# Solution key: photoelectron spin set by light polarisation, for a Dirac surface state of the Sb₂Te₃ kind

## Problem

A model surface of the Sb₂Te₃ kind is assumed to carry an isotropic Dirac state built from the p orbitals of one atom per surface cell. The surface normal, pointing outwards, is $z$. The in-plane wavevector is $\mathbf k=k(\cos\theta,\sin\theta)$ with $k>0$. Light arrives along $-z$, so its polarisation vector $\boldsymbol\epsilon$ lies in the $xy$ plane.

**Conventions.** The orbitals with angular momentum $\pm\hbar$ along $z$ are

$$p_+=-\frac{p_x+ip_y}{\sqrt2},\qquad p_-=\frac{p_x-ip_y}{\sqrt2}.$$

The arrows $\uparrow,\downarrow$ denote spin along $\pm z$. The spin polarisation $\mathbf P$ is the expectation value of the Pauli vector in the normalised state. A spinor $(a,b)$ has components $a$ on $\uparrow$ and $b$ on $\downarrow$, hence

$$P_x+iP_y=\frac{2a^*b}{|a|^2+|b|^2},\qquad P_z=\frac{|a|^2-|b|^2}{|a|^2+|b|^2}.$$

Fields vary in time as $e^{-i\omega t}$, and $|\epsilon_x|^2+|\epsilon_y|^2=1$.

**Initial state.** With real $u,v>0$ and $u^2+v^2=1$, the two basis states are

$$D_+=u\,p_z{\uparrow}+v\,p_+{\downarrow},\qquad D_-=u\,p_z{\downarrow}+v\,p_-{\uparrow}.$$

They have total angular momentum $\pm\hbar/2$ along $z$. In the basis $(D_+,D_-)$ the Hamiltonian is

$$H=A\,(k_y\tau_x-k_x\tau_y),\qquad A>0,$$

where $\tau_x,\tau_y$ are Pauli matrices and the energy zero is the Dirac point.

**Final state.** The photoelectron orbital is an $s$ orbital on the same atom, with either spin. Transitions are on-site, electric dipole and spin conserving. The Bloch phase is common to all orbitals of the atom and drops out.

**Data.** The given values are $k$ = 0.05 Å⁻¹ and $\theta$ = 20°. The assumed model parameters are $A$ = 2.5 eV Å and the in-plane orbital weight $v^2$ = 0.3. The upper branch is assumed to be occupied at this $k$.

**Tasks.**

- (a) Find the energies and eigenstates.
- (b) Find the spin polarisation of the initial state.
- (c) Find the photoelectron spinor for any $\boldsymbol\epsilon$ in the plane.
- (d) Evaluate it for linear polarisation at azimuth $\alpha$. Compare $\mathbf E\parallel\mathbf k$ with $\mathbf E\perp\mathbf k$.
- (e) Evaluate it for circular polarisation.
- (f) Show that every spin direction can be reached.
- (g) Compare the model with the general in-plane state $p_+{\downarrow}+c\,e^{i\theta}p_-{\uparrow}$.

## Solution

### (a) Energies and eigenstates (3 points)

Since $k_y+ik_x=ik\,e^{-i\theta}$, the Hamiltonian is

$$H=Ak\begin{pmatrix}0&ie^{-i\theta}\\-ie^{i\theta}&0\end{pmatrix}.$$

Its square is $A^2k^2$ times the unit matrix, and its trace is zero. The energies are therefore $E_s=sAk$ with $s=\pm1$. For an eigenvector $(1,d)$ the second row gives $-ie^{i\theta}=s\,d$. Because $1/s=s$,

$$d=-is\,e^{i\theta},\qquad \psi_s=\frac{1}{\sqrt2}\left(D_+-is\,e^{i\theta}D_-\right).$$

The upper branch, $s=+1$, lies at 125 meV above the Dirac point.

Collecting the orbitals gives

$$\psi_s=\frac{u}{\sqrt2}\,p_z\left({\uparrow}-is\,e^{i\theta}{\downarrow}\right)+\frac{v}{\sqrt2}\left(p_+{\downarrow}-is\,e^{i\theta}p_-{\uparrow}\right).$$

The second bracket is the in-plane part. It has the form $p_+{\downarrow}+c\,e^{i\theta}p_-{\uparrow}$ with $c=-is$.

### (b) Spin of the initial state (3 points)

Spin operators do not change the orbital, so orthogonal orbitals contribute separately.

The $p_z$ part has weight $u^2$ and the spinor $(1,-is\,e^{i\theta})/\sqrt2$. Its contribution is

$$P_x+iP_y=-is\,u^2e^{i\theta},\qquad P_z=0.$$

In the in-plane part, $p_+$ carries $\downarrow$ and $p_-$ carries $\uparrow$ with equal weights. The two $z$ components cancel. No transverse component arises, because $p_+$ and $p_-$ are orthogonal.

The initial spin therefore has length $u^2=1-v^2$ and azimuth $\theta-s\pi/2$, perpendicular to $\mathbf k$. For the upper branch the length is 0.700 and the azimuth is −70.0°.

### (c) Photoelectron spinor (3 points)

The angular part of $s$ is $1/\sqrt{4\pi}$, and that of $p_x$ is $\sqrt{3/4\pi}\,x/r$. The angular integral of $s\,(x/r)\,p_x$ is

$$\frac{\sqrt3}{4\pi}\int\frac{x^2}{r^2}\,d\Omega=\frac{\sqrt3}{4\pi}\cdot\frac{4\pi}{3}=\frac1{\sqrt3}.$$

The same value holds for $y$ with $p_y$. The integrals of $x$ with $p_y$ or $p_z$, and of $y$ with $p_x$ or $p_z$, vanish because their integrands are odd in a coordinate. With $M$ equal to the radial dipole integral divided by $\sqrt3$,

$$\langle s|\boldsymbol\epsilon\cdot\mathbf r|p_x\rangle=M\epsilon_x,\qquad\langle s|\boldsymbol\epsilon\cdot\mathbf r|p_y\rangle=M\epsilon_y,\qquad\langle s|\boldsymbol\epsilon\cdot\mathbf r|p_z\rangle=0.$$

At normal incidence the $p_z$ part of $\psi_s$ is thus silent. For the other two orbitals,

$$\langle s|\boldsymbol\epsilon\cdot\mathbf r|p_\pm\rangle=\mp\frac{M}{\sqrt2}(\epsilon_x\pm i\epsilon_y).$$

Inserting the in-plane part of $\psi_s$ gives the photoelectron spinor

$$\chi=\frac{Mv}{2}\begin{pmatrix}-is\,e^{i\theta}(\epsilon_x-i\epsilon_y)\\-(\epsilon_x+i\epsilon_y)\end{pmatrix}.$$

Since $|\epsilon_x-i\epsilon_y|^2+|\epsilon_x+i\epsilon_y|^2=2$, the spin-summed intensity is proportional to

$$\chi^\dagger\chi=\frac{|M|^2v^2}{2}.$$

It does not depend on the polarisation. In units of $|M|^2$ it equals 0.150. The polarisation dependence of the signal lies entirely in its spin.

The photoelectron is in one pure spin state, so $|\mathbf P|=1$. This is longer than the initial polarisation $u^2$, because $v>0$.

### (d) Linear polarisation (5 points)

For $\boldsymbol\epsilon=(\cos\alpha,\sin\alpha)$ the combinations are $\epsilon_x\pm i\epsilon_y=e^{\pm i\alpha}$, and

$$\chi=\frac{Mv}{2}\begin{pmatrix}-is\,e^{i(\theta-\alpha)}\\-e^{i\alpha}\end{pmatrix}.$$

Both components have the same modulus, so $P_z=0$. The transverse part is

$$P_x+iP_y=\left(is\,e^{-i(\theta-\alpha)}\right)\left(-e^{i\alpha}\right)=-is\,e^{i(2\alpha-\theta)}.$$

The spin lies in the surface plane, has unit length and points along the azimuth

$$\boxed{\varphi=2\alpha-\theta-s\frac{\pi}{2}}\quad(\text{mod }2\pi).$$

Turning the polarisation by an angle turns the spin by twice that angle. A half turn of $\boldsymbol\epsilon$ changes only its sign, and the formula then returns the same spin direction.

The two special orientations are:

- $\mathbf E\parallel\mathbf k$, $\alpha=\theta$: $\varphi=\theta-s\pi/2$, which is the initial spin direction.
- $\mathbf E\perp\mathbf k$, $\alpha=\theta+\pi/2$: $\varphi=\theta+s\pi/2$, modulo $2\pi$, which is the opposite direction.

The reversal can be read from the initial state. Define the radial orbital $p_r=\cos\theta\,p_x+\sin\theta\,p_y$ and the tangential orbital $p_t=-\sin\theta\,p_x+\cos\theta\,p_y$. Then $p_x\pm ip_y=e^{\pm i\theta}(p_r\pm ip_t)$, and

$$p_+{\downarrow}-is\,e^{i\theta}p_-{\uparrow}=-is\left(p_r\,\eta_r-i\,p_t\,\eta_t\right),$$

$$\eta_r=\frac{{\uparrow}-is\,e^{i\theta}{\downarrow}}{\sqrt2},\qquad\eta_t=\frac{{\uparrow}+is\,e^{i\theta}{\downarrow}}{\sqrt2}.$$

The spinors $\eta_r$ and $\eta_t$ are orthogonal and point in opposite directions. Each is tied to its own orbital with equal weight, so spin and orbital are entangled. Light with $\mathbf E\parallel\mathbf k$ selects $p_r$ and its spin. Light with $\mathbf E\perp\mathbf k$ selects $p_t$ and the reversed spin. Intermediate polarisations add the two amplitudes coherently and turn the spin between these directions.

Whereas the initial spin stays fixed as the linear polarisation turns, the photoelectron spin swings from the initial direction to its opposite and back. The figure shows this for the upper branch with $\theta$ = 20° and $v^2$ = 0.3, resolving the photoelectron spin along the initial spin direction and along $\mathbf k$. At $\mathbf E\parallel\mathbf k$ the photoelectron polarisation exceeds the initial value of 0.700, at $\mathbf E\perp\mathbf k$ it is fully reversed, and halfway between these two settings it points along $\mathbf k$.

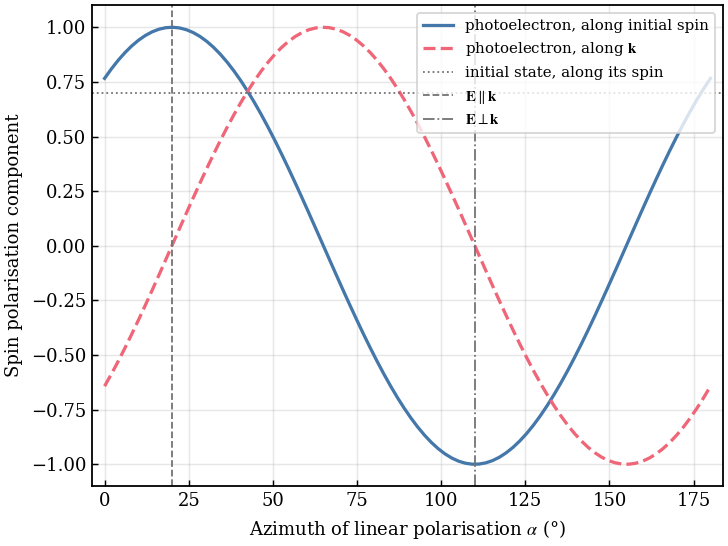

**Numbers** for $s=+1$ and $\theta$ = 20°:

| Polarisation | $\alpha$ (°) | $\varphi$ (°) | $P_x$ | $P_y$ |
|---|---|---|---|---|
| $\alpha=\theta$ | 20.0 | −70.0 | 0.342 | −0.940 |
| $\alpha=\theta+\pi/4$ | 65.0 | 20.0 | 0.940 | 0.342 |
| given $\alpha$ | 75 | 40.0 | 0.766 | 0.643 |
| $\alpha=\theta+\pi/2$ | 110 | 110 | −0.342 | 0.940 |

At fixed $\alpha$, replacing $\mathbf k$ by $-\mathbf k$ adds $\pi$ to $\theta$ and reverses the photoelectron spin. When $\theta$ runs once around the Dirac cone at fixed $\alpha$, the photoelectron spin makes one turn in the opposite sense. The initial spin, at azimuth $\theta-s\pi/2$, makes one turn in the same sense as $\mathbf k$.

### (e) Circular polarisation (2 points)

Let $\boldsymbol\epsilon=(1,iq)/\sqrt2$ with $q=\pm1$. This light carries angular momentum $q\hbar$ per photon along $+z$. Because it travels along $-z$, its helicity is $-q$. The combinations in the spinor are

$$\epsilon_x-i\epsilon_y=\frac{1+q}{\sqrt2},\qquad\epsilon_x+i\epsilon_y=\frac{1-q}{\sqrt2}.$$

For $q=+1$ the $\uparrow$ component alone survives, and $\mathbf P=+\hat z$. For $q=-1$ the $\downarrow$ component alone survives, and $\mathbf P=-\hat z$. Thus $P_z=q$ for both branches and every $\theta$.

Angular momentum gives the same selection. The final orbital has none along $z$, so $q=+1$ light must start from $p_-$, which carries $\uparrow$. Light with $q=-1$ must start from $p_+$, which carries $\downarrow$.

### (f) Every spin direction (4 points)

Define the Stokes parameters

$$S_1=|\epsilon_x|^2-|\epsilon_y|^2,\qquad S_2=2\,\mathrm{Re}(\epsilon_x^*\epsilon_y),\qquad S_3=2\,\mathrm{Im}(\epsilon_x^*\epsilon_y).$$

From the spinor in (c),

$$P_x+iP_y=-is\,e^{-i\theta}(\epsilon_x^*+i\epsilon_y^*)(\epsilon_x+i\epsilon_y)=-is\,e^{-i\theta}(S_1+iS_2).$$

Also $|\epsilon_x\mp i\epsilon_y|^2=1\pm S_3$, so

$$P_z=\frac{(1+S_3)-(1-S_3)}{2}=S_3.$$

The spin vector is the Stokes vector turned about the third axis by $-\theta-s\pi/2$. The inverse relation is

$$S_1+iS_2=is\,e^{i\theta}(P_x+iP_y),\qquad S_3=P_z.$$

The choice $\boldsymbol\epsilon=(\cos g,e^{i\delta}\sin g)$ gives

$$(S_1,S_2,S_3)=(\cos2g,\ \sin2g\cos\delta,\ \sin2g\sin\delta).$$

With $0\le g\le\pi/2$ and $0\le\delta<2\pi$ this covers the unit sphere. Hence every direction of $\mathbf P$ can be reached.

**In-plane target.** For a spin along $+x$, set $\varphi=0$. Then $\alpha=(\theta+s\pi/2)/2$, which is 55.0° for the upper branch.

**Tilted target.** For $\boldsymbol\epsilon=(\cos g,i\sin g)$ with the given $g$ = 15°, $P_z=\sin2g$ = 0.500 and the in-plane length is $\cos2g$ = 0.866. The spin is raised out of the plane by $2g$ = 30.0°.

### (g) Comparison with the general statement (5 points)

Take the in-plane state $p_+{\downarrow}+c\,e^{i\theta}p_-{\uparrow}$ with $c=\rho\,e^{i\gamma}$ and $\rho>0$. The matrix elements of (c) give, for linear light,

$$\chi\propto\begin{pmatrix}\rho\,e^{i(\gamma+\theta-\alpha)}\\-e^{i\alpha}\end{pmatrix},$$

$$P_x+iP_y=\frac{2\rho}{1+\rho^2}\,e^{i(2\alpha-\theta+\pi-\gamma)},\qquad P_z=\frac{\rho^2-1}{\rho^2+1}.$$

The azimuth is $2\alpha-\theta+\text{const}$ with $\text{const}=\pi-\gamma$. The polarisation is complete for every $\rho$, but it lies in the plane if and only if $\rho=1$. As an illustration, an assumed $\rho$ = 0.8 would give an in-plane length of 0.976 and $P_z$ = −0.220.

**Mirror symmetry fixes $\rho=1$.** Take $\theta=0$ and the reflection $y\to-y$, which leaves $\mathbf k$ unchanged. It acts on the orbitals as $p_\pm\to-p_\mp$. On spin it acts as $-i\sigma_y$, that is ${\uparrow}\to{\downarrow}$ and ${\downarrow}\to-{\uparrow}$. Therefore

$$p_+{\downarrow}\to p_-{\uparrow},\qquad p_-{\uparrow}\to-p_+{\downarrow}.$$

The $p_z$ orbital is unchanged, so $D_+\to D_-$ and $D_-\to-D_+$. This is the matrix $-i\tau_y$, which commutes with $H=-Ak\tau_y$. For $k>0$ the levels are nondegenerate, and each eigenstate is also an eigenstate of the reflection. With eigenvalue $\lambda$ the in-plane part obeys

$$-c=\lambda,\qquad 1=\lambda c.$$

Hence $c^2=-1$ and $c=\pm i$. Rotation about $z$ by $\theta$ multiplies the ratio of the two components by $e^{i\theta}$, which extends the result to every direction in the isotropic model.

**Result.** For the model $c=-is$, so $\gamma=-s\pi/2$ and $\text{const}=\pi+s\pi/2$. This equals $-s\pi/2$ modulo $2\pi$, in agreement with (d). The closed solution and the general statement coincide:

| Light | General state, $\rho=1$ | Model |
|---|---|---|
| linear at $\alpha$ | $\varphi=2\alpha-\theta+\pi-\gamma$ | $\varphi=2\alpha-\theta-s\pi/2$ |
| $\mathbf E\parallel\mathbf k$ | $\varphi=\theta+\pi-\gamma$ | $\varphi=\theta-s\pi/2$ |
| $\mathbf E\perp\mathbf k$ | $\varphi=\theta-\gamma$ | $\varphi=\theta+s\pi/2$ |
| circular, $q=\pm1$ | $\mathbf P=q\,\hat z$ | $\mathbf P=q\,\hat z$ |

The $s$ orbital can be replaced by any final orbital that is invariant under rotations about $z$ and under reflections in planes containing $z$, and for which the matrix element $M$ of $x$ with $p_x$ is nonzero. A quarter turn makes the $x$–$p_x$ and $y$–$p_y$ matrix elements equal, and reflections remove the mixed ones and those with $p_z$. This changes the value of $M$ but leaves the spin directions unchanged.